# How does the escape time of an ion from an ink-bottle pore respond when I change the pore?

I am modelling an ink-bottle pore in anodic alumina as a liquid-filled cylindrical cavity of radius $R$ and depth $H$. It is closed at the bottom and covered by a thin flat lid, with a circular window of radius $a$ at the centre of the lid. My assumed model values are $R$ = 100 nm, $H$ = 200 nm and $a$ = 2 nm. The ion is a point Brownian particle with an assumed diffusion coefficient $D$ = 10⁻⁹ m²/s, the same everywhere. It feels no force, is reflected by the walls, starts at a uniformly random point of the cavity, and counts as gone when it first touches the window.

The narrow escape formula gives the mean time as $\tau=V/(4Da)$, with $V=\pi R^2H$. I had expected the area of the window in the denominator, so I do not trust my intuition here. What are the sign and the size of the change in $\tau$ if I

1. halve the radius of the window;
2. split the window into four with the same total area;
3. make the pore a hundred times deeper;
4. let the ion come back in from outside, and then lengthen the window into a neck;
5. put an electric potential on the neck or on the cavity;
6. replace the window by a slit along the side wall, and then halve the width of the slit?

I would like an argument for each case before the calculation.

---

## Answer

When the mean escape time is nearly the same from most starting points in the cavity, it equals the volume to be drained, times the resistance of the way out, divided by $D$. A deep pore adds an axial term $H^2/(3D)$. I derive the resistance formula first and then make your changes one at a time. Every number belongs to your model pore.

### Why the radius appears

Let $t(\mathbf r)$ be the mean time to reach the window from the starting point $\mathbf r$. It obeys the backward diffusion equation

$$D\nabla^2t=-1,\qquad \partial_nt=0\ \text{on the walls},\qquad t=0\ \text{on the window},\tag{1}$$

and $\tau$ is the average of $t$ over the cavity. Measure $z$ from the lid into the cavity and $\rho$ from the axis. Integrating (1) over the cavity with the divergence theorem gives

$$D\int_{\text{window}}\partial_zt\;dS=V.\tag{2}$$

So $-D\nabla t$ is a flow that is produced at unit rate in every unit of volume and drains through the window. Its total current is $V$.

Take $a\ll R$, with $H$ comparable to $R$. At a distance $r$ from the window, with $a\ll r\ll R$, the current crosses a hemisphere, so the gradient of $t$ is $V/(2\pi Dr^2)$. Hence $t$ rises by an amount of order $V/(Da)$ within a few window radii, and varies by an amount of order $V/(DR)$ in the region at distances of order $R$ from the window, which makes up most of the cavity. To leading order in $a/R$, therefore, $t$ has a plateau that fills the cavity, and the height of the plateau is $\tau$. All results below are taken to leading order in the narrowness of the opening.

The zone near the window produces a fraction of order $a^3/V$ of the current. To leading order, $t$ there solves Laplace's equation in a half-space, vanishes on the window and tends to $\tau$ far from it. Introduce oblate spheroidal coordinates,

$$\rho=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\,\xi\eta,\qquad \xi\ge0,\quad 0\le\eta\le1 .$$

The window is $\xi=0$ and the lid is $\eta=0$. A function of $\xi$ alone satisfies the reflecting condition on the lid, and for such a function Laplace's equation reads $\frac{d}{d\xi}\big[(1+\xi^2)\frac{dt}{d\xi}\big]=0$. The solution, and its gradient on the window, are

$$t=\frac{2\tau}{\pi}\arctan\xi,\qquad \partial_zt\big|_{z=0}=\frac{2\tau}{\pi\sqrt{a^2-\rho^2}} .\tag{3}$$

The gradient integrates over the window to $4a\tau$. Equation (2) then gives the narrow escape time

$$\tau_0=\frac{V}{4Da}.\tag{4}$$

Your pore has $V$ = 6.28 × 10⁶ nm³ and $a/R$ = 0.020, so $\tau_0$ = **0.785 ms**.

The area does enter, but it multiplies a gradient. The current is $D$ times an area of order $a^2$ times a gradient of order $\tau/a$, which leaves one power of $a$.

Two consequences will be used repeatedly. First, define the **resistance** $Z$ of a passage as $D$ times the drop in $t$ across it, divided by the current through it. When $t$ has a plateau that fills the cavity, the drop along the way out is $\tau$ and the current is $V$, so

$$\tau=\frac{VZ}{D},\qquad Z=\frac1{4a}\ \text{for a half-space drained by a disc}.\tag{5}$$

Second, far from the window $\xi\simeq r/a$ and $\arctan\xi\simeq\pi/2-a/r$, so that (3) and (4) give

$$t\simeq\tau-\frac{V}{2\pi Dr}.\tag{6}$$

A window thus lowers the plateau at distance $r$ by its current divided by $2\pi Dr$.

### 1. Halve the window radius

**Reasoning.** A path that reaches the smaller window has, by then, touched the larger window that contains it. The time must therefore go up. The area falls by a factor of 4, but the zone over which $t$ drops to zero becomes half as thick, which doubles the gradient for a given plateau. The plateau must double to carry the same current.

**Calculation.** From (4), $\partial\ln\tau/\partial\ln a=-1$. The time doubles, to **1.57 ms**.

The same formula shows that halving $D$ doubles the time. Doubling every length multiplies $V$ by 8 and $a$ by 2, and so multiplies the time by 4.

### 2. Split the window into four

**Reasoning.** At a given plateau, a window carries a current proportional to its radius. Four windows with the original total area have radius $a/2$ each, so the sum of the radii doubles and the time should halve. By (6), each window also lowers the plateau seen by its neighbours. Windows placed close together should therefore gain less than the full factor of 2.

**Calculation.** Put the windows at the corners of a square of side $s$ centred on the axis, with $a\ll s\ll R$. By symmetry each carries the current $V/4$. Each has two neighbours at distance $s$ and one at distance $\sqrt2\,s$. Applying (4) to one window, with the lowered plateau on the left, gives

$$\tau-\frac{V/4}{2\pi Ds}\left(2+\frac1{\sqrt2}\right)=\frac{V/4}{4D(a/2)} ,$$

and so, to first order in $a/s$,

$$\frac{\tau}{\tau_0}=\frac12+\frac{a}{2\pi s}\left(2+\frac1{\sqrt2}\right).\tag{7}$$

For an assumed spacing $s$ = 10 nm the ratio is 0.586, and the time falls to **0.460 ms**. When the neighbour term is dropped, the same argument for $N$ equal windows of fixed total area gives $\tau=\tau_0/\sqrt N$.

### 3. Make the pore a hundred times deeper

**Reasoning.** The volume to be drained grows a hundredfold while the window stays the same, which gives a factor of 100. In addition, $H$ is no longer comparable to $R$. The current must now run along a long tube, and that takes a gradient of $t$ along the axis. The factor should exceed 100.

**Calculation.** Separate the axial part by writing

$$t=\frac{Hz-z^2/2}{D}+w .$$

The first term takes up the source in (1) and satisfies the reflecting condition on the side wall and at the bottom, $z=H$. Its average over the cavity is $H^2/(3D)$.

The remainder $w$ is harmonic and has zero normal derivative on those same walls. Its average $\bar w$ over a cross-section therefore obeys $d^2\bar w/dz^2=0$, with zero slope at $z=H$, and is a constant. The parts of $w$ that vary across the section decay within a distance of order $R$ from the lid.

Near the window the axial term is of order $Ha/D$, which is a fraction of order $a^2/R^2$ of $V/(Da)$. The near zone is thus the one already solved, with plateau $\bar w=V/(4Da)$. Adding the two averages,

$$\tau=\frac{V}{4Da}+\frac{H^2}{3D}=\frac{V}{4Da}\left(1+\frac{H}{H_*}\right),\qquad H_*=\frac{3\pi R^2}{4a}.\tag{8}$$

For $H$ comparable to $R$, the ratio $H/H_*$ is of order $a/R$, the order dropped in (4). For $H\gg H_*$ the axial term dominates, the time grows as $H^2$, and the window radius drops out of the leading term.

Your pore has $H_*$ = 1.18 × 10⁴ nm. At a hundred times the original depth, the window contributes 78.5 ms and the axial travel 133 ms. The total is **212 ms**, or 270 times $\tau_0$. The remaining cases use the original depth.

### 4. Allow returns, then add a neck

Let the window open into a half-space of the same liquid, bounded by the reflecting outer face of the lid. The ion can now come back, so I define $\tau$ as the mean total time it spends in the cavity, summed over all visits. The function $t$ then obeys $D\nabla^2t=-1$ in the cavity and Laplace's equation elsewhere, and it tends to zero far outside. The total current is still $V$, so $\tau=VZ/D$ holds with $Z$ the resistance of the whole way out.

**Reasoning.** The first visit already lasts $\tau_0$ on average, and returns add to it. The current has to converge on the window and then spread out again on the other side. These two passages are mirror images, so the time should double. A neck puts a third resistance between them and raises the time further.

**Calculation for a thin lid.** Continue $\xi$ to negative values outside. The harmonic function

$$t=\tau\left(\frac12+\frac{\arctan\xi}{\pi}\right)$$

tends to $\tau$ inside and to zero outside, and it equals $\tau/2$ on the window. Each side has resistance $1/(4a)$, so $Z=1/(2a)$ and the time is $2\tau_0$ = **1.57 ms**.

**Calculation for a neck.** Let the neck be a cylinder of radius $a$ and length $L$. Uniform flow along it has resistance $L/(\pi a^2)$. The flow at the two mouths need not be uniform, so I bound the total resistance from both sides.

By Rayleigh's monotonicity principle, forcing $t$ to be constant over each mouth cannot raise the resistance. The three parts then lie in series and sum to $1/(2a)+L/(\pi a^2)$, which is a lower bound.

By Thomson's principle, $Z$ is the minimum of $\int|\mathbf j|^2\,dV$ over source-free flows $\mathbf j$ of unit total current that do not cross the walls. As a trial flow, take uniform flow in the neck, continued into each half-space by point sources spread evenly over the mouth. By (6), a unit point source on the wall has the potential $1/(2\pi r)$. Each half-space then contributes $1/(2\pi)$ times the mean inverse distance between two points of the disc. That mean is $16/(3\pi a)$, so the contribution is $8/(3\pi^2a)$. Together,

$$\frac1{2a}+\frac{L}{\pi a^2}\;\le\;Z\;\le\;\frac{16}{3\pi^2a}+\frac{L}{\pi a^2}.\tag{9}$$

For an assumed length $L$ = 20 nm, the time lies between **11.6 ms** and **11.7 ms**. From here on I use the lower expression and call it

$$\tau_{\rm n}=2\tau_0\,(1+x),\qquad x=\frac{2L}{\pi a},\tag{10}$$

where $x$ is the resistance of the neck divided by that of its two ends. Here $x$ = 6.37.

The neck changes the answer to your first question. Halving $a$ doubles both $\tau_0$ and $x$, so

$$\frac{\tau_{\rm n}(a/2)}{\tau_{\rm n}(a)}=\frac{2(1+2x)}{1+x}.$$

This runs from 2 at $x=0$ to 4 as $x\to\infty$, and for your neck it is **3.73**. The area law that you expected is the limit of a long neck, in which the length over which $t$ drops is set by $L$ and no longer shrinks with $a$.

### 5. Put a potential on the neck or the cavity

Keep the neck and the definition of $\tau$ from case 4. Give the ion a charge $q$, and prescribe an electric potential $\phi$ that is zero outside, constant in the neck and constant in the cavity, with steps at the two mouths. Write $u=q\phi/(k_BT)$ for the reduced energy at temperature $T$, with the values $u_{\rm n}$ in the neck and $u_{\rm c}$ in the cavity.

**Reasoning.** The ion has to pass through the neck, and a repulsive neck lowers the probability of finding it there by a Boltzmann factor. That lengthens the stay. An attractive neck shortens it, but the gain is limited, because the resistances at the two ends remain. A potential on the cavity acts in the opposite sense: raising the energy of the starting region makes the rest of the route downhill and shortens the stay.

**Calculation.** With drift in the potential and the Einstein relation between mobility and $D$, the backward Smoluchowski equation is $De^{u}\nabla\cdot(e^{-u}\nabla t)=-1$ in the cavity, with zero on the right elsewhere. Multiplying by $\sigma=e^{u_{\rm c}-u}$, which equals 1 in the cavity, turns it into

$$\nabla\cdot(D\sigma\nabla t)=\begin{cases}-1&\text{in the cavity},\\ 0&\text{elsewhere}.\end{cases}$$

Both $t$ and $\sigma\,\partial_nt$ are continuous at the steps. The current is again $V$, and the resistance of each region is divided by its value of $\sigma$. The series sum becomes

$$\tau=\frac VD\left[\frac1{4a}+e^{u_{\rm n}-u_{\rm c}}\frac{L}{\pi a^2}+\frac{e^{-u_{\rm c}}}{4a}\right].\tag{11}$$

As in (9), this is a lower bound, and the upper bound follows on replacing each $1/(4a)$ by $8/(3\pi^2a)$. The upper bound is therefore at most $32/(3\pi^2)$ = 1.08 times (11).

Take an assumed potential of +50 mV at $T$ = 300 K, and ions of charge $\pm e$, for which $|u|$ = 1.93. Equation (11) gives these values of $\tau/\tau_{\rm n}$:

| Region held at the positive potential | Cation | Anion |
|---|---|---|
| Neck | 6.11 | 0.261 |
| Cavity | 0.203 | 6.52 |
| Neck and cavity | 0.942 | 1.40 |

The first row is asymmetric: the cation is slowed by a larger factor than the anion is sped up. As $u_{\rm n}\to-\infty$ at $u_{\rm c}=0$, the neck term in (11) vanishes and the ratio approaches the floor $1/(1+x)$ = 0.136. In the second row the signs are reversed, as predicted.

In the last row the neck and the cavity have the same energy, so the Boltzmann factor acts on the outer term of (11) alone. That term is a fraction 0.0679 of the uncharged total. For each ion the response is then weaker than in either of the other two rows.

### 6. Replace the window by a slit

Return to the uncharged pore and to escape at first contact. Close the lid, and open a slit of half-angle $\varepsilon\ll1$ in the side wall over the full depth. Nothing now depends on $z$, so the problem is that of a disc of area $A=\pi R^2$ with an absorbing arc of length $2\varepsilon R$.

**Reasoning.** In two dimensions the total current is $A$, and near the opening it crosses a semicircle. The gradient of $t$ at distance $r$ is thus $A/(\pi Dr)$. Integrating from the half-width of the slit, $\varepsilon R$, to the size of the cavity gives

$$\tau=\frac{A}{\pi D}\ln\frac1\varepsilon+O(1),\tag{12}$$

where $O(1)$ stays bounded as $\varepsilon\to0$. Every factor of 2 in distance contributes equally. Halving the slit should therefore *add* the fixed time $(A/\pi D)\ln2$.

**Calculation.** Use polar coordinates $(\rho,\theta)$, with the slit at $|\theta|<\varepsilon$, and write

$$t=\frac{R^2-\rho^2}{4D}+w ,$$

with $w$ harmonic. Let $p(\theta)$ be the distribution of the current over the slit, normalised to 1 and zero on the wall. The boundary flux is $-DR\,\partial_\rho t=\pi R^2p$, which means

$$R\,\partial_\rho w\big|_{\rho=R}=\frac{R^2}{D}\left[\frac12-\pi p(\theta)\right].$$

Expand $w$ in harmonics proportional to $(\rho/R)^n$. For each of them, $R\,\partial_\rho$ at the boundary is multiplication by $n$. Dividing by $n$ and using $\sum_{n\ge1}\cos(n\psi)/n=-\ln|2\sin(\psi/2)|$ gives

$$w(R,\theta)=w_0+\frac{R^2}{D}\int_{-\varepsilon}^{\varepsilon}p(\theta')\ln\left|2\sin\frac{\theta-\theta'}{2}\right|d\theta' .$$

The constant $w_0$ is the value of $w$ at the centre, and also its average over the disc.

On the slit $w$ must vanish, so the integral must be independent of $\theta$ there. For $\varepsilon\ll1$ the kernel is $\ln|\theta-\theta'|$. The normalised distribution $p=1/\big(\pi\sqrt{\varepsilon^2-\theta^2}\big)$ makes the integral equal to $\ln(\varepsilon/2)$ at every point of the slit, so $w_0=(R^2/D)\ln(2/\varepsilon)$. The first term of $t$ averages over the disc to $R^2/(8D)$. For a uniform start, then,

$$\tau_{\rm s}=\frac{R^2}{D}\left[\ln\frac1\varepsilon+\ln2+\frac18\right].\tag{13}$$

This has the form (12), since $A/\pi=R^2$.

Choose the half-width of the slit equal to the former window radius, so that $\varepsilon$ = 0.020. Then $\tau_{\rm s}$ = **0.0473 ms**. Halving the width adds $(R^2/D)\ln2$ = 0.00693 ms and gives **0.0542 ms**. That is an increase of 14.7%, whereas halving the round window doubled the time.

The radius $a$ of the opening, which for the slit is the half-width $\varepsilon R$, is varied in the plot of (4), (10) and (13), with $R$ = 100 nm, $H$ = 200 nm, $L$ = 20 nm and $D$ = 10⁻⁹ m²/s held fixed. On logarithmic axes the round window gives a straight line of slope $-1$, while the time for the slit changes only logarithmically and is almost flat. Only the curve for the neck approaches the slope $-2$ of the area law you expected, and it does so as $a$ becomes small compared with $L$.

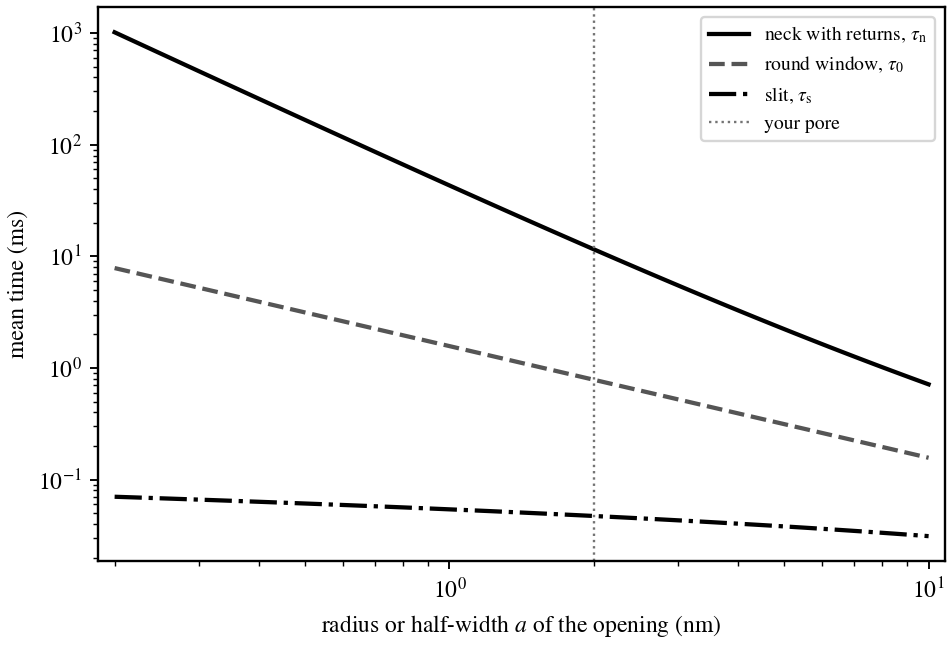

### The responses side by side

| Change | Compared with | Effect | Factor |
|---|---|---|---|
| Halve the window radius | $\tau_0$ | longer | 2 |
| Four windows, same total area | $\tau_0$ | shorter | 0.586 |
| Hundredfold depth | $\tau_0$ | longer | 270 |
| Allow returns | $\tau_0$ | longer | 2 |
| Allow returns and add the neck | $\tau_0$ | longer | 14.7 |
| Halve the radius of the neck | $\tau_{\rm n}$ | longer | 3.73 |
| Positive neck, cation | $\tau_{\rm n}$ | longer | 6.11 |
| Positive neck, anion | $\tau_{\rm n}$ | shorter | 0.261 |
| Slit in place of the window | $\tau_0$ | shorter | 0.0602 |
| Halve the width of the slit | $\tau_{\rm s}$ | longer | 1.15 |